# Superlattice intensities and glide-line extinctions of a displacive reconstruction

**Result.** Let the top-layer atoms of a square surface shift by $+\mathbf u$ and $-\mathbf u$ in a checkerboard. The kinematic half-order amplitude is then proportional to $\sin(\mathbf Q\cdot\mathbf u)$.

- In-plane shift: $I\propto\sin^2(\mathbf G\cdot\mathbf u)$, which becomes $(\mathbf G\cdot\mathbf u)^2$ to leading order in $\mathbf u$. Beams with $\mathbf G\perp\mathbf u$ vanish.
- $\mathbf u\parallel[11]$ (p2mg): such half-order beams exist, and a glide line protects their extinction.
- $\mathbf u\parallel[10]$ (c2mm, the W(100)-H model below): no half-order beam has $\mathbf G\perp\mathbf u$, so there is no such extinction.
- Vertical shift: $I\propto\sin^2(Q_zu)$, with no extinction rule tied to the direction of $\mathbf G$.

## 1. Premises and conventions

**Geometry.** The model crystal is body-centred cubic with a (100) surface. Its top layer has sites $a(m,n)$ with integer $m,n$. Axes $x$ and $y$ run along the sides of the square mesh, and $z$ points out of the crystal. The second layer sits laterally at $a(m+\tfrac12,n+\tfrac12)$, and deeper layers alternate between the two lateral positions. Layers below the first are not displaced.

**Displacement.** The top-layer metal atoms are at

$$\mathbf R_{mn}=a(m,n,0)+\varepsilon_{mn}\mathbf u,\qquad \varepsilon_{mn}=(-1)^{m+n}.$$

**Scattering.** Scattering is elastic, single and from a static lattice. With $\mathbf Q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$ the amplitude is

$$A(\mathbf Q)=\sum_j f_j\,e^{-i\mathbf Q\cdot\mathbf R_j}.$$

All top-layer metal atoms have the same scattering factor $f$. The patch has $M\times M$ sites with $M$ even, and $N=M^2$.

**Beams.** The pattern repeats under $a(1,1)$ and $a(1,-1)$. The in-plane part of $\mathbf Q$ at a diffraction beam is therefore a vector $\mathbf G$ with $\mathbf G\cdot a(1,\pm1)$ a multiple of $2\pi$:

$$\mathbf G=\frac{\pi}{a}(p,q),\qquad p+q\ \text{even}.$$

The beam is labelled $(p/2,q/2)$. Two classes follow:

- $p,q$ both even: integer-order beams, present for the undisplaced mesh too.
- $p,q$ both odd: half-order beams.

## 2. The half-order amplitude

Put $\theta=\mathbf Q\cdot\mathbf u$. Since $\varepsilon=\pm1$, cosine is even and sine is odd,

$$e^{-i\varepsilon\theta}=\cos\theta-i\varepsilon\sin\theta .$$

The top-layer amplitude splits into two lattice sums:

$$A=f\cos\theta\sum_{m,n}e^{-i\pi(pm+qn)}-i f\sin\theta\sum_{m,n}(-1)^{m+n}e^{-i\pi(pm+qn)} .$$

Each sum factorises. For integer $p$, $\sum_m e^{-i\pi pm}=\sum_m(-1)^{pm}$ equals $M$ for even $p$ and $0$ for odd $p$, because $M$ is even. The factor $(-1)^{m+n}$ replaces $p,q$ by $p+1,q+1$ and so exchanges the two cases. Hence

$$A_{\rm even}=Nf\cos\theta,\qquad A_{\rm odd}=-iNf\sin\theta .$$

**Deeper layers.** An undisplaced layer with lateral offset and depth $\mathbf d$ contributes a factor $e^{-i\mathbf Q\cdot\mathbf d}$ times the first lattice sum. That sum is zero for $p,q$ odd. The metal part of the half-order intensity thus comes from the displaced layer alone:

$$\boxed{I_{pq}=N^2|f|^2\sin^2(\mathbf Q\cdot\mathbf u)\qquad(p,q\ \text{odd})}$$

The integer-order beams do receive deeper-layer amplitude, so $N^2|f|^2\cos^2\theta$ is the top-layer part of their intensity, not the whole.

## 3. Hydrogen in the c2mm model

Take $\mathbf u=u\,\hat{\mathbf x}$ with $0<u<a/2$. An atom with $m+n$ even moves toward its neighbour at $m+1$, which moves back toward it. The two form a pair of length $a-2u$ centred at $a(m+\tfrac12,n)$.

The model places one H atom above each pair centre, at height $d$ and with scattering factor $f_H$. There are $N/2$ such atoms. For $p,q$ odd and $m+n$ even, $e^{-i\pi(pm+qn)}=(-1)^{m+n}=1$. All H atoms therefore scatter in phase, with the common factor

$$e^{-i\pi p/2}e^{-iQ_zd}=-i\sigma_p e^{-iQ_zd},\qquad \sigma_p=\sin\frac{\pi p}{2}=\pm1 .$$

Adding metal and hydrogen gives

$$A_{\rm odd}=-iN\left[f\sin(\mathbf G\cdot\mathbf u)+\tfrac12\sigma_pf_H\,e^{-iQ_zd}\right].$$

The hydrogen term survives at $u=0$. The law $I\propto\sin^2(\mathbf G\cdot\mathbf u)$ therefore needs one more premise: **from here on $f_H=0$ in the kinematic formulas**. The H atoms remain part of the structure in the symmetry argument of section 6.

## 4. In-plane shifts: which beams vanish?

For an in-plane shift $Q_z$ drops out of the phase. Let $\mathbf u=u(\cos\varphi,\sin\varphi)$. Then

$$\theta=\mathbf G\cdot\mathbf u=\frac{\pi u}{a}\,(p\cos\varphi+q\sin\varphi).$$

Since $\sin\theta=\theta+O(\theta^3)$,

$$I_{pq}= N^2|f|^2(\mathbf G\cdot\mathbf u)^2+O(u^4).$$

A beam is extinct for every amplitude $u$ if and only if $p\cos\varphi+q\sin\varphi=0$, that is, $\mathbf G\perp\mathbf u$. (Zeros with $\theta$ a nonzero multiple of $\pi$ occur at particular amplitudes.)

**Case $\varphi=0$, shift along $[10]$.** The condition reads $p=0$. Half-order beams have odd $p$, so none satisfies it. With $s=u/a$,

$$I_{pq}=N^2|f|^2\sin^2(\pi ps).$$

For $0<|p|s<1$ the beam has nonzero intensity.

**Case $\varphi=\pi/4$, shift along $[11]$.** The condition reads $q=-p$. The beams $(\tfrac12,-\tfrac12)$, $(\tfrac32,-\tfrac32)$ and so on vanish. In general

$$I_{pq}=N^2|f|^2\sin^2\!\left[\frac{\pi s}{\sqrt2}(p+q)\right].$$

## 5. The $[11]$ extinctions follow from a glide line

Consider the hydrogen-free structure with $\mathbf u\parallel[11]$ and the operation

$$g:\ (x,y)\to(a-y,\,-x).$$

Its linear part $(x,y)\to(-y,-x)$ is a reflection that reverses $[11]$ and preserves $[1\bar1]$. Applied twice, $g$ gives $(x+a,\,y-a)$, a lattice translation. So $g$ is a glide along $[1\bar1]$, perpendicular to $\mathbf u$.

**$g$ is a symmetry of the structure.**

- Top layer: site $(m,n)$ goes to $(1-n,-m)$. The parity of $m+n$ flips, so the target site requires the opposite shift. The linear part reverses $\mathbf u$, which supplies it.
- Second layer: half-integer coordinates go to half-integer coordinates. Deeper layers repeat these two cases.

**Consequence with multiple scattering.** Drop the single-scattering premise for this step. Let a scalar wave fall on the surface at normal incidence, let the potential share the symmetry $g$, and let the scattering solution be unique. The incident wave does not depend on $x,y$, so $g$ leaves it unchanged. The transformed solution solves the same problem, hence $\psi(g\mathbf r)=\psi(\mathbf r)$.

Above the surface the reflected wave is a sum of terms $c_{pq}\,e^{i\pi(px+qy)/a}e^{ik_zz}$, with $k_z$ fixed by $|\mathbf G|$. Under $g$,

$$e^{i\pi(px+qy)/a}\to(-1)^p\,e^{i\pi(-qx-py)/a}.$$

For $q=-p$ the exponential returns to itself. Comparing coefficients gives

$$c_{p,-p}=(-1)^p\,c_{p,-p}\quad\Rightarrow\quad c_{p,-p}=0\ \text{ for odd }p .$$

The kinematic zeros on the line $\mathbf G\perp\mathbf u$ thus survive multiple scattering under these premises.

## 6. The c2mm phase: glide lines without half-order extinctions

Now $\mathbf u\parallel[10]$, with H above the pair centres. Two mirror lines leave the structure unchanged:

- $y\to-y$ keeps the parity of $m+n$ and keeps $\mathbf u$.
- $x\to a-x$ flips the parity and reverses $\mathbf u$.

Both map pair centres to pair centres and half-integer second-layer sites to half-integer sites. With the centring translation $a(1,1)$ they generate c2mm.

Combining a mirror with the centring translation does produce glide lines, for example

$$(x,y)\to(x+a,\,a-y).$$

The argument of section 5 gives $c_{p0}=(-1)^pc_{p0}$, which removes $(p/2,0)$ for odd $p$. These labels have $p+q$ odd, so they are already absent from the reciprocal lattice. The perpendicular glide does the same for $(0,q/2)$ with odd $q$. Half-order beams have both indices odd and never lie on these axes. The c2mm glide lines therefore extinguish no half-order beam.

## 7. A ratio that measures the displacement

At normal incidence, $(\tfrac32,\tfrac12)$ and $(\tfrac12,\tfrac32)$ have equal $|\mathbf G|$, hence equal $k_z$ and equal $|\mathbf Q|$. For spherical atoms $|f|$ is then the same and cancels. In a single c2mm domain with $\mathbf u\parallel\hat{\mathbf x}$, using $\sin3\alpha=3\sin\alpha-4\sin^3\alpha$,

$$r=\frac{I_{31}}{I_{13}}=\frac{\sin^2(3\pi s)}{\sin^2(\pi s)}=\left[3-4\sin^2(\pi s)\right]^2 .$$

As $s\to0$, $r\to9$, the value of the quadratic law. For $0<s<\tfrac13$ the bracket is positive and falls with $s$, so the inverse is unique in this range:

$$s=\frac1\pi\arcsin\sqrt{\frac{3-\sqrt r}{4}} .$$

**Two domains.** Let a fraction $w$ of the area have $\mathbf u\parallel\hat{\mathbf x}$ and the rest $\mathbf u\parallel\hat{\mathbf y}$, with intensities added. The second domain exchanges $p$ and $q$, so

$$r_{\rm obs}=\frac{wr+(1-w)}{w+(1-w)r}.$$

At $w=\tfrac12$ this equals 1 for any $s$, and the ratio carries no information on $u$.

For the p2mg structure, the second domain has $\mathbf u\parallel[1\bar1]$ and a phase proportional to $p-q$. Since $p+q$ and $p-q$ cannot both vanish for odd $p,q$, no half-order beam is extinct by $\mathbf G\perp\mathbf u$ in both domains.

## 8. Vertical buckling

For $\mathbf u=u\hat{\mathbf z}$ the phase is $\theta=Q_zu$, and

$$I_{pq}=N^2|f|^2\sin^2(Q_zu).$$

The direction of $\mathbf G$ does not enter. At normal incidence, with the inner potential set to zero,

$$Q_z=k+\sqrt{k^2-|\mathbf G|^2},\qquad k=\frac{\sqrt{2m_eE}}{\hbar}.$$

Beams of equal $|\mathbf G|$ then have equal intensity. Zeros occur where $Q_zu$ is a multiple of $\pi$; for a given beam and $u$ they shift with neither azimuth nor domain, but are set by the energy $E$.

## 9. Numerical illustration: the W(100)-H c2mm model

Assumed model parameters: mesh side $a=$ 3.2 Å and displacement $u=$ 0.2 Å. Electrons of 120 eV fall at normal incidence.

Then $s=$ 0.0625, and the wave number is $k=$ 5.61 Å⁻¹. It exceeds $|\mathbf G|=$ 3.10 Å⁻¹ of the $(\tfrac32,\tfrac12)$ beam, so all four beams below leave the surface.

The table gives the reduced intensity $I/(N^2|f|^2)$ for one domain. The same $u$ is used for all three shift directions.

| Beam | $[10]$, c2mm | $[11]$, p2mg | vertical |
|---|---|---|---|
| $(\tfrac12,\tfrac12)$ | 0.0381 | 0.0751 | 0.644 |
| $(\tfrac12,-\tfrac12)$ | 0.0381 | 0 | 0.644 |
| $(\tfrac32,\tfrac12)$ | 0.309 | 0.278 | 0.781 |
| $(\tfrac12,\tfrac32)$ | 0.0381 | 0.278 | 0.781 |

In the c2mm column no entry vanishes, and the last two rows give $r=$ 8.11, below the small-shift value 9. The other two columns give a ratio of 1 for the same pair of beams.

With an assumed domain fraction $w=$ 0.8, the c2mm ratio drops to $r_{\rm obs}=$ 2.76. Inserting this into the single-domain inverse would return $u=$ 0.628 Å, more than three times the displacement put into the model. The domain fraction must therefore be known before the ratio is converted into a displacement.

The plot below shows the observed c2mm ratio against $u$ for three domain fractions, with the mesh side fixed at $a=$ 3.2 Å. The horizontal line marks the ratio of the example: it meets the curve for $w=$ 0.8 at 0.2 Å, but the single-domain curve only at 0.628 Å. For equal domain fractions the curve is flat at 1.

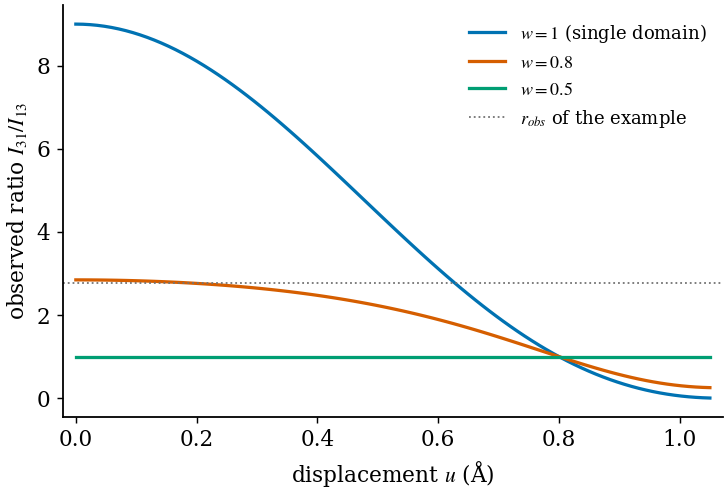

